# Singlet–triplet splitting of a single excitation from a closed shell

Moving one electron from a doubly occupied orbital $i$ to an empty orbital $a$ produces one singlet and one triplet. With the orbitals held fixed, the singlet energy minus the triplet energy is $2K_{ia}$, twice the exchange integral of the two orbitals, and this gap is not negative. Problems 1 to 5 derive the result from the algebra of spin-adapted operators. Problems 6 to 9 apply it to the V and T states of a two-orbital model of ethylene.

## Premises and notation

The nuclei are fixed, and the Hamiltonian is nonrelativistic and free of spin operators. We use $M$ real, orthonormal spatial orbitals $\varphi_p$, the same for both spins $\sigma=\alpha,\beta$ and for all states. The creation and annihilation operators obey $\{a_{p\sigma},a^\dagger_{q\tau}\}=\delta_{pq}\delta_{\sigma\tau}$ and $\{a_{p\sigma},a_{q\tau}\}=0$.

The one-electron integrals $h_{pq}$ form a real symmetric matrix. With $\kappa=e^2/(4\pi\varepsilon_0)$, the two-electron integrals in chemists' notation are

$$(pq|rs)=\kappa\iint\frac{\varphi_p(\mathbf r)\varphi_q(\mathbf r)\,\varphi_r(\mathbf r')\varphi_s(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^3r\,d^3r'.$$

We take them to be finite. They are unchanged by $p\leftrightarrow q$, by $r\leftrightarrow s$ and by exchange of the two pairs. The Coulomb and exchange integrals are $J_{pq}=(pp|qq)$ and $K_{pq}=(pq|qp)$.

The singlet and triplet excitation operators are

$$E_{pq}=a^\dagger_{p\alpha}a_{q\alpha}+a^\dagger_{p\beta}a_{q\beta},\qquad T_{pq}=a^\dagger_{p\alpha}a_{q\alpha}-a^\dagger_{p\beta}a_{q\beta}.$$

To treat both at once, we write

$$X_{pq}=a^\dagger_{p\alpha}a_{q\alpha}+\eta\,a^\dagger_{p\beta}a_{q\beta},\qquad w=1+\eta .$$

The choice $\eta=1$ gives $X=E$ and $w=2$, and $\eta=-1$ gives $X=T$ and $w=0$. All $X$ in one formula have the same $\eta$, and $X_{pq}^\dagger=X_{qp}$.

Without the constant nuclear repulsion, the Hamiltonian is

$$H=\sum_{pq}h_{pq}E_{pq}+\frac12\sum_{pqrs}(pq|rs)\,(E_{pq}E_{rs}-\delta_{qr}E_{ps}),\tag{1}$$

where the last bracket equals $\sum_{\sigma\tau}a^\dagger_{p\sigma}a^\dagger_{r\tau}a_{s\tau}a_{q\sigma}$.

The reference $|0\rangle$ is a normalised closed-shell determinant. The indices $i,j,k$ label its doubly occupied orbitals, $a,b,c$ its empty (virtual) orbitals, and $p,q,r,s$ any orbital. We set $n_p=1$ for an occupied orbital and $n_p=0$ for a virtual one.

## Problem 1. The operator algebra

Find $[E_{pq},X_{rs}]$ and $[X_{pq},X_{rs}]$. Show that $H$ commutes with the total spin, whose components in units of $\hbar$ are

$$\hat S_+=\sum_r a^\dagger_{r\alpha}a_{r\beta},\qquad \hat S_-=\hat S_+^\dagger,\qquad \hat S_z=\tfrac12\sum_r T_{rr}.$$

**Solution.** The anticommutation rules give

$$[a^\dagger_{p\sigma}a_{q\sigma'},a^\dagger_{r\tau}a_{s\tau'}]=\delta_{qr}\delta_{\sigma'\tau}\,a^\dagger_{p\sigma}a_{s\tau'}-\delta_{ps}\delta_{\sigma\tau'}\,a^\dagger_{r\tau}a_{q\sigma'}.\tag{2}$$

The $\alpha$ part of one excitation operator therefore commutes with the $\beta$ part of another. The commutator of the two $\beta$ parts carries the factor $\eta$ in the first case and $\eta^2=1$ in the second, so

$$[E_{pq},X_{rs}]=\delta_{qr}X_{ps}-\delta_{ps}X_{rq},\qquad [X_{pq},X_{rs}]=\delta_{qr}E_{ps}-\delta_{ps}E_{rq}.\tag{3}$$

For $X=E$ these are the commutation relations of the generators of the unitary group $U(M)$.

Equation (2) also shows that the commutator of $\hat S_+$ with $a^\dagger_{p\alpha}a_{q\alpha}$ is $-a^\dagger_{p\alpha}a_{q\beta}$, while that with $a^\dagger_{p\beta}a_{q\beta}$ is $+a^\dagger_{p\alpha}a_{q\beta}$. We add and subtract these results, and apply (2) once more for $\hat S_-$:

$$[\hat S_+,E_{pq}]=0,\qquad [\hat S_+,T_{pq}]=-2a^\dagger_{p\alpha}a_{q\beta},\qquad [\hat S_-,a^\dagger_{p\alpha}a_{q\beta}]=-T_{pq}.\tag{4}$$

The adjoint of the first relation shows that the generators commute with $\hat S_-$. Both $E_{pq}$ and $T_{pq}$ conserve the number of electrons of each spin, so both commute with $\hat S_z$. Since (1) is a polynomial in the $E_{pq}$, the Hamiltonian commutes with every spin component.

## Problem 2. Normalised singlets and triplets

Normalise $E_{ai}|0\rangle$ and $T_{ai}|0\rangle$, and find their total spin.

**Solution.** No electron can be removed from an empty orbital or added to a full one. Hence

$$X_{pa}|0\rangle=0,\qquad \langle0|X_{ap}=0,\qquad X_{ij}|0\rangle=w\,\delta_{ij}|0\rangle.\tag{5}$$

In the last relation the $\alpha$ electron contributes $1$ and the $\beta$ electron contributes $\eta$. Because $X_{jb}$ annihilates the reference, a product can be replaced by a commutator:

$$X_{jb}X_{ai}|0\rangle=(\delta_{ab}E_{ji}-\delta_{ij}E_{ab})|0\rangle=2\delta_{ab}\delta_{ij}|0\rangle.\tag{6}$$

Each of the two sets

$$|{}^1ai\rangle=\frac{1}{\sqrt2}E_{ai}|0\rangle,\qquad |{}^3ai\rangle=\frac{1}{\sqrt2}T_{ai}|0\rangle\tag{7}$$

is thus orthonormal, and by (5) both are orthogonal to $|0\rangle$.

All spin components annihilate the closed shell. They commute with $E_{ai}$, so they annihilate $|{}^1ai\rangle$ too, which makes it a singlet. For the other state we use $\hat S^2=\hat S_-\hat S_++\hat S_z(\hat S_z+1)$ and (4):

$$\hat S^2\,T_{ai}|0\rangle=-2\hat S_-\,a^\dagger_{a\alpha}a_{i\beta}|0\rangle=2\,T_{ai}|0\rangle .$$

The eigenvalue 2 means spin 1, so $|{}^3ai\rangle$ is the triplet component with zero spin projection. The other two components follow by applying $\hat S_\pm$. Since $H$ commutes with the spin, the three components have the same energy, and $H$ has no matrix element between a singlet and a triplet.

## Problem 3. The reference energy and the Fock matrix

Find $E_0=\langle0|H|0\rangle$ and the commutator $[H,X_{bj}]$. Use the commutator to express $\langle0|H\,X_{bj}|0\rangle$ through the Fock matrix

$$F_{pq}=h_{pq}+\sum_k\big[2(pq|kk)-(pk|kq)\big].\tag{8}$$

**Solution.** The vector $E_{rs}|0\rangle$ is $2\delta_{rs}|0\rangle$ if both indices are occupied, a single excitation if $r$ is virtual and $s$ occupied, and zero otherwise. With (6) this gives

$$\langle0|E_{pq}E_{rs}|0\rangle=4n_pn_r\delta_{pq}\delta_{rs}+2n_p(1-n_q)\delta_{ps}\delta_{qr}.$$

Subtracting $\delta_{qr}\langle0|E_{ps}|0\rangle=2n_p\delta_{ps}\delta_{qr}$ and inserting the result in (1), we obtain

$$E_0=2\sum_ih_{ii}+\sum_{ij}(2J_{ij}-K_{ij}).$$

For the commutator, start with a single creation operator. It can contract with either annihilation operator in the two-electron part of $H$. The two terms are equal because $(pq|rs)=(rs|pq)$, and their sum cancels the factor $\frac12$:

$$[H,a^\dagger_{b\sigma}]=\sum_ph_{pb}\,a^\dagger_{p\sigma}+\sum_{prs}(pb|rs)\,a^\dagger_{p\sigma}E_{rs}.$$

Taking the adjoint and relabelling gives

$$[H,a_{j\sigma}]=-\sum_qh_{jq}\,a_{q\sigma}-\sum_{qrs}(jq|rs)\,E_{rs}a_{q\sigma}.$$

Now apply the product rule to $a^\dagger_{b\sigma}a_{j\sigma}$ and move $E_{rs}$ to the right with $E_{rs}a_{q\sigma}=a_{q\sigma}E_{rs}-\delta_{qr}a_{s\sigma}$. Summing over the two spins with weights $1$ and $\eta$ yields four sums:

$$\begin{aligned}[H,X_{bj}]={}&\sum_ph_{pb}X_{pj}-\sum_qh_{jq}X_{bq}\\&+\sum_{prs}(pb|rs)\,(X_{pj}E_{rs}-\delta_{jr}X_{ps})\\&-\sum_{qrs}(jq|rs)\,(X_{bq}E_{rs}-\delta_{qr}X_{bs}).\end{aligned}\tag{9}$$

Since $\langle0|X_{bj}=0$, the required matrix element is the expectation value of (9). The second and fourth sums drop out by (5). In the other two we use $\langle0|X_{pj}=w\delta_{pj}\langle0|$ and $\langle0|X_{ps}|0\rangle=wn_p\delta_{ps}$:

$$\langle0|H\,X_{bj}|0\rangle=w\Big(h_{jb}+\sum_k\big[2(jb|kk)-(jk|kb)\big]\Big)=w\,F_{jb}.$$

From here on the orbitals are canonical Hartree–Fock orbitals, defined by $F_{pq}=\varepsilon_p\delta_{pq}$, and $|0\rangle$ is the Hartree–Fock determinant. Then $F_{jb}=0$, and no single excitation couples to the reference. This is Brillouin's theorem.

## Problem 4. The Hamiltonian among single excitations

Evaluate

$$A_{ai,bj}=\tfrac12\langle0|X_{ia}(H-E_0)X_{bj}|0\rangle$$

for singlets and for triplets.

**Solution.** Write $HX_{bj}=X_{bj}H+[H,X_{bj}]$. The adjoint of (6) is $\langle0|X_{ia}X_{bj}=2\delta_{ab}\delta_{ij}\langle0|$, so the term with $X_{bj}H$ cancels the term with $E_0$. What remains is

$$A_{ai,bj}=\tfrac12\langle0|X_{ia}[H,X_{bj}]|0\rangle .$$

To insert (9) we need two overlaps. The first follows from (5) and (6):

$$\tfrac12\langle0|X_{ia}X_{pq}|0\rangle=\delta_{ap}\delta_{iq}.\tag{10}$$

The second contains an additional $E_{ck}$, which we commute to the left until it meets $\langle0|E_{ck}=0$. By (3) and (5), the two commutators met on the way are

$$[X_{pq},E_{ck}]=\delta_{cq}X_{pk}-\delta_{kp}X_{cq},\qquad \langle0|[X_{ia},E_{ck}]=w\,\delta_{ac}\delta_{ik}\langle0| .$$

Using $w^2=2w$, which holds for both values of $w$, we find

$$\tfrac12\langle0|X_{ia}X_{pq}E_{ck}|0\rangle=\delta_{ap}\delta_{cq}\delta_{ik}-\delta_{ac}\delta_{kp}\delta_{iq}+w\,\delta_{ac}\delta_{ik}\,n_p\delta_{pq}.\tag{11}$$

The operator $E_{rs}$ in (9) acts directly on the reference. It contributes either as $E_{kk}$, which gives a factor 2, or as $E_{ck}$, for which (11) applies. The contributions to $A_{ai,bj}$ are therefore:

- First and second sums: $\delta_{ij}h_{ab}-\delta_{ab}h_{ji}$.
- Third sum, with $E_{kk}$: $2\delta_{ij}\sum_k(ab|kk)$.
- Third sum, with $E_{ck}$: $-\delta_{ij}\sum_k(ak|kb)+w\,(ai|jb)$.
- Third sum, term with $\delta_{jr}$: $-(ab|ji)$.
- Fourth sum, with $E_{kk}$: $-2\delta_{ab}\sum_k(ji|kk)$.
- Fourth sum, with $E_{ck}$: $-\delta_{ab}\sum_c(jc|ci)$.
- Fourth sum, term with $\delta_{qr}$: $\delta_{ab}\sum_r(jr|ri)$.

In the last two entries the virtual orbitals cancel and leave $\delta_{ab}\sum_k(jk|ki)$. The terms with $\delta_{ij}$ and with $\delta_{ab}$ then assemble into elements of the Fock matrix (8):

$$A_{ai,bj}=\delta_{ij}F_{ab}-\delta_{ab}F_{ji}+w\,(ai|jb)-(ab|ji).$$

In canonical orbitals the singlet and triplet matrices are

$$\begin{aligned}{}^1A_{ai,bj}&=\delta_{ab}\delta_{ij}(\varepsilon_a-\varepsilon_i)+2(ai|jb)-(ab|ji),\\{}^3A_{ai,bj}&=\delta_{ab}\delta_{ij}(\varepsilon_a-\varepsilon_i)-(ab|ji).\end{aligned}\tag{12}$$

The term $(ai|jb)$ enters with the weight $w=1+\eta$: the two spin contributions add in the singlet and cancel in the triplet.

## Problem 5. The gap and its sign

Find the excitation energies of the states (7), defined as expectation values of $H-E_0$, and prove that the singlet does not lie below the triplet. Show that this ordering survives diagonalisation of the matrices (12).

**Solution.** Set $b=a$ and $j=i$ in (12). Since $(aa|ii)=J_{ia}$ and $(ai|ia)=K_{ia}$,

$$\boxed{\begin{aligned}{}^1\omega_{ai}&=\varepsilon_a-\varepsilon_i-J_{ia}+2K_{ia},\\{}^3\omega_{ai}&=\varepsilon_a-\varepsilon_i-J_{ia},\\{}^1\omega_{ai}-{}^3\omega_{ai}&=2K_{ia}.\end{aligned}}\tag{13}$$

To find the sign, define the Fourier transform $\tilde f(\mathbf Q)=\int f(\mathbf r)e^{-i\mathbf Q\cdot\mathbf r}d^3r$. The transform of $1/r$ is $4\pi/Q^2$, so the Coulomb interaction of two real distributions is

$$(f|g)=\frac{\kappa}{2\pi^2}\int\frac{\tilde f(\mathbf Q)^*\,\tilde g(\mathbf Q)}{Q^2}\,d^3Q.\tag{14}$$

For $g=f$ the integrand is not negative. The exchange integral is the case $f=g=\varphi_i\varphi_a$, so $K_{ia}\ge0$. The gap is zero if and only if the product $\varphi_i\varphi_a$ vanishes almost everywhere.

For the full matrices, write ${}^1A-{}^3A=2G$ with $G_{ai,bj}=(ai|jb)$. Any real vector $x$ defines a distribution $f_x=\sum_{ai}x_{ai}\varphi_a\varphi_i$, and (14) gives

$$x^{\mathsf T}Gx=(f_x|f_x)\ge0 .$$

Thus $G$ is positive semidefinite. By the Courant–Fischer min–max theorem for real symmetric matrices, the $m$th eigenvalue of ${}^1A$ is at least as large as the $m$th eigenvalue of ${}^3A$, both counted in ascending order. Within the space of single excitations, the lowest singlet therefore does not lie below the lowest triplet.

## Problem 6. A two-orbital model of ethylene

Represent ethylene by the following model. The molecular plane is the $xy$ plane, and the carbon centres lie on the $x$ axis at $\pm R/2$. They carry real, normalised $p_z$ orbitals $\chi_1$ and $\chi_2$, which the reflection $x\to-x$ interchanges and whose overlap $S$ satisfies $0\le S<1$. Two electrons occupy the space of these orbitals. The nuclei and all other electrons act through a fixed potential that is included in $h$ and is symmetric under the reflection.

The bonding orbital $\pi$ and the antibonding orbital $\pi^*$ are

$$\varphi_i=\frac{\chi_1+\chi_2}{\sqrt{2(1+S)}},\qquad \varphi_a=\frac{\chi_1-\chi_2}{\sqrt{2(1-S)}},$$

and the reference is the configuration $\pi^2$. We call the singlet of the excitation $\pi\to\pi^*$ **V** and its triplet **T**. Express their excitation energies through $\Delta h=h_{aa}-h_{ii}$ and the following integrals over $\chi_1$ and $\chi_2$:

$$U=(11|11),\quad W=(11|22),\quad Y=(11|12),\quad Z=(12|12).$$

**Solution.** Under the reflection $\varphi_i$ is even and $\varphi_a$ is odd. Hence $h_{ia}$ and $(ia|ii)$ vanish, and so does $F_{ia}$. The two orbitals are thus canonical Hartree–Fock orbitals of the model, and (8) gives

$$\varepsilon_i=h_{ii}+J_{ii},\qquad \varepsilon_a=h_{aa}+2J_{ia}-K_{ia}.\tag{15}$$

The orbital products are

$$\varphi_i^2=\frac{\chi_1^2+\chi_2^2+2\chi_1\chi_2}{2(1+S)},\qquad \varphi_a^2=\frac{\chi_1^2+\chi_2^2-2\chi_1\chi_2}{2(1-S)},\qquad \varphi_i\varphi_a=\frac{\chi_1^2-\chi_2^2}{2\sqrt{1-S^2}}.$$

By symmetry $(22|22)=U$ and $(22|12)=Y$. Multiplying out the products gives

$$\begin{aligned}J_{ii}&=\frac{U+W+2Z+4Y}{2(1+S)^2},&J_{aa}&=\frac{U+W+2Z-4Y}{2(1-S)^2},\\J_{ia}&=\frac{U+W-2Z}{2(1-S^2)},&K_{ia}&=\frac{U-W}{2(1-S^2)}.\end{aligned}\tag{16}$$

Inserting (15) in (13), we obtain

$$\omega_{\rm V}=\Delta h+J_{ia}-J_{ii}+K_{ia},\qquad \omega_{\rm T}=\Delta h+J_{ia}-J_{ii}-K_{ia},$$

and therefore

$$\omega_{\rm V}-\omega_{\rm T}=2K_{ia}=\frac{U-W}{1-S^2}.\tag{17}$$

The gap is the one-centre repulsion minus the two-centre repulsion, divided by $1-S^2$. It does not depend on $\Delta h$.

## Problem 7. V and T as eigenstates of the model

Show that V and T are eigenstates of the model Hamiltonian, and write their spatial wavefunctions in terms of $\chi_1$ and $\chi_2$. Find the energy of the lowest state that is even under the reflection, which we call **N**.

**Solution.** Two electrons in four spin orbitals have six states. The singlets $\pi^2$ and $\pi^{*2}$ are even under the reflection, while V and the three components of T are odd. The Hamiltonian commutes with the reflection, with $\hat S^2$ and with $\hat S_z$. No two odd states share all these quantum numbers, so each is an eigenstate, and (17) is a difference of eigenvalues of the model.

The spin function of a two-electron singlet is antisymmetric and that of a triplet is symmetric. The spatial functions are therefore $[\varphi_i(\mathbf r)\varphi_a(\mathbf r')\pm\varphi_a(\mathbf r)\varphi_i(\mathbf r')]/\sqrt2$, with the upper sign for V. Up to overall signs, they expand to

$$\Psi_{\rm V}=\frac{\chi_1(\mathbf r)\chi_1(\mathbf r')-\chi_2(\mathbf r)\chi_2(\mathbf r')}{\sqrt{2(1-S^2)}},\qquad \Psi_{\rm T}=\frac{\chi_1(\mathbf r)\chi_2(\mathbf r')-\chi_2(\mathbf r)\chi_1(\mathbf r')}{\sqrt{2(1-S^2)}}.$$

Each term of V has both electrons in the same atomic orbital, and each term of T has one electron in each. Their mean repulsions are $(U-Z)/(1-S^2)$ and $(W-Z)/(1-S^2)$. Both states have the one-electron energy $h_{ii}+h_{aa}$, so subtracting the repulsions reproduces (17).

The even configurations have the energies $E_0=2h_{ii}+J_{ii}$ and $2h_{aa}+J_{aa}$, and they are coupled by $(ia|ia)=K_{ia}$. In their space

$$H-E_0=\begin{pmatrix}0&K_{ia}\\K_{ia}&2D\end{pmatrix},\qquad D=\Delta h+\tfrac12(J_{aa}-J_{ii}).$$

The lower eigenvalue gives

$$E_{\rm N}=E_0-\Lambda,\qquad \Lambda=\sqrt{D^2+K_{ia}^2}-D\ge0.\tag{18}$$

Measuring from N instead of from the Hartree–Fock determinant adds $\Lambda$ to both excitation energies and leaves their difference unchanged.

## Problem 8. The integrals for Gaussian orbitals

As a further premise of the model, take

$$\chi_{1,2}(\mathbf r)=C\,z\,e^{-\zeta[(x\mp R/2)^2+y^2+z^2]},\qquad C^2=4\zeta\,(2\zeta/\pi)^{3/2}.$$

Reduce $U$, $W$, $Y$ and $Z$ to a single one-dimensional integral, and express the gap through $\zeta$ and $R$.

**Solution.** Let $\rho(\mathbf r)=C^2z^2e^{-2\zeta r^2}$ be the normalised density of such an orbital placed at the origin. The densities $\chi_1^2$ and $\chi_2^2$ are copies of $\rho$ shifted by $\pm R/2$ along $x$. Adding the exponents of the two orbitals gives

$$\chi_1\chi_2=S\rho,\qquad S=e^{-\zeta R^2/2}.$$

If $\gamma(d)$ is the repulsion of two copies of $\rho$ a distance $d$ apart along $x$, then

$$U=\gamma(0),\qquad W=\gamma(R),\qquad Y=S\,\gamma(R/2),\qquad Z=S^2\,\gamma(0).\tag{19}$$

The factor $z^2$ acts in the Fourier transform as $-\partial^2/\partial Q_z^2$ on a Gaussian, so

$$\tilde\rho(\mathbf Q)=\Big(1-\frac{Q_z^2}{4\zeta}\Big)e^{-Q^2/(8\zeta)}.$$

The relative shift multiplies the integrand of (14) by $e^{iQ_xd}$. Write $1/Q^2=\int_0^\infty e^{-tQ^2}dt$ and set $v=t+1/(4\zeta)$. The integral over $\mathbf Q$ is then Gaussian, and under the weight $e^{-vQ_z^2}$ the means of $Q_z^2$ and $Q_z^4$ are $1/(2v)$ and $3/(4v^2)$. This leaves

$$\gamma(d)=\frac{\kappa}{2\pi^2}\int_{1/(4\zeta)}^\infty\Big(\frac{\pi}{v}\Big)^{3/2}\Big(1-\frac{1}{4\zeta v}+\frac{3}{64\zeta^2v^2}\Big)e^{-d^2/(4v)}\,dv.$$

The substitution $u^2=1/(4\zeta v)$ turns it into

$$\gamma(d)=2\kappa\sqrt{\frac\zeta\pi}\int_0^1\Big(1-u^2+\tfrac34u^4\Big)e^{-\zeta d^2u^2}\,du.\tag{20}$$

At $d=0$ the integrand is a polynomial, and $U=\frac{49}{30}\kappa\sqrt{\zeta/\pi}$. With (17) the gap becomes

$$\omega_{\rm V}-\omega_{\rm T}=\frac{2\kappa\sqrt{\zeta/\pi}}{1-e^{-\zeta R^2}}\int_0^1\Big(1-u^2+\tfrac34u^4\Big)\Big(1-e^{-\zeta R^2u^2}\Big)du.\tag{21}$$

Both factors of the integrand are positive for $0<u\le1$ and $R>0$, so V lies strictly above T in this model.

## Problem 9. Energies of the V and T states

Give the ethylene model three assumed parameters: a carbon–carbon distance $R$ of 1.35 Å, an orbital exponent $\zeta$ of 1.4 Å$^{-2}$, and a one-electron splitting $\Delta h$ of 8 eV. All results that follow belong to this model.

(a) Calculate the excitation energies of V and T from the Hartree–Fock determinant, and their gap.

(b) Calculate the excitation energies from N.

(c) Find the gap when the orbitals are made more diffuse by halving $\zeta$ at fixed $R$.

**Solution.** (a) The parameters give $\zeta R^2$ = 2.55 and an overlap $S$ = 0.279. Equations (19) and (20) give the integrals over atomic orbitals, and (16) gives those over molecular orbitals.

| Atomic integral | Value (eV) | Molecular integral | Value (eV) |
|---|---|---|---|
| $U$ | 15.70 | $J_{ii}$ | 12.87 |
| $W$ | 9.21 | $J_{aa}$ | 12.12 |
| $Y$ | 3.69 | $J_{ia}$ | 12.18 |
| $Z$ | 1.22 | $K_{ia}$ | 3.52 |

By (15), the orbital energy difference is

$$\varepsilon_a-\varepsilon_i=\Delta h+2J_{ia}-K_{ia}-J_{ii},$$

which equals 15.98 eV. Following (13), we subtract $J_{ia}$ and find T at 3.79 eV above the Hartree–Fock determinant. Adding $2K_{ia}$ puts V at 10.83 eV. The V–T gap of the model is **7.03 eV**.

(b) Equation (18) gives $D$ = 7.62 eV and $\Lambda$ = 0.77 eV. Both V and T lie above the reference and N lies below it, so N is the ground state of the model. Measured from N, the triplet T lies at 4.56 eV and the singlet V at 11.60 eV, with the same gap as in (a).

(c) With $\zeta$ = 0.70 Å$^{-2}$, the one-centre repulsion falls by the factor $\sqrt2$ to 11.10 eV. The two-centre repulsion becomes 8.11 eV, and the overlap rises to 0.528. In (17) the decrease of $U-W$ outweighs the decrease of $1-S^2$. The gap $2K_{ia}$ between the V and T states of the model therefore shrinks from 7.03 eV to 4.15 eV, with V still above T.

The gap falls steadily as the orbitals become more diffuse but stays positive, as the plot of $2K_{ia}$, $U$, $W$ and $U-W$ against $\zeta$ at fixed $R$ = 1.35 Å shows. For compact orbitals the overlap is small and the gap nearly coincides with $U-W$, while for diffuse ones $U$ and $W$ approach each other and the factor $1/(1-S^2)$ in (17) holds the gap well above their difference. The vertical lines mark the exponents of parts (a) and (c).

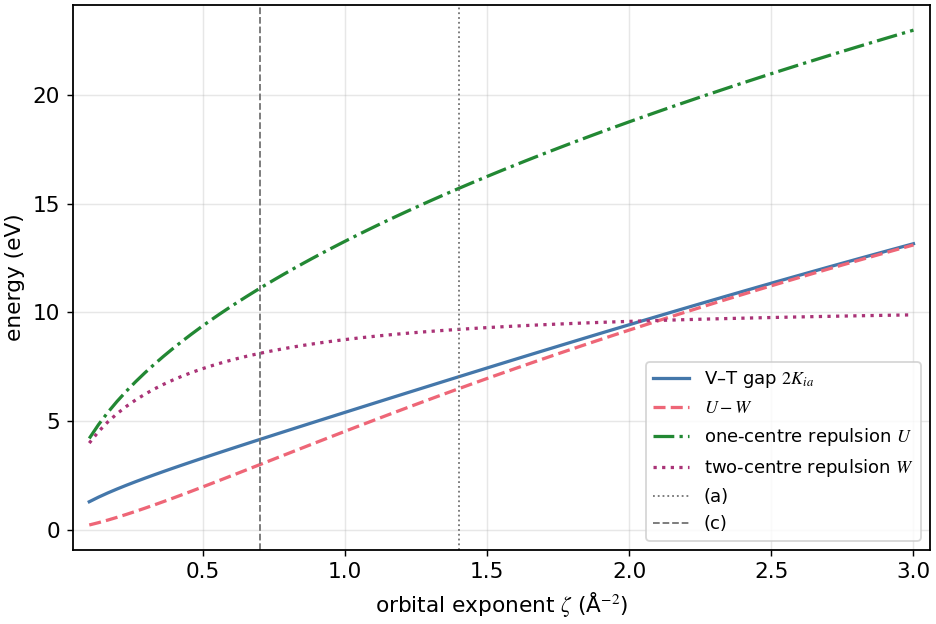

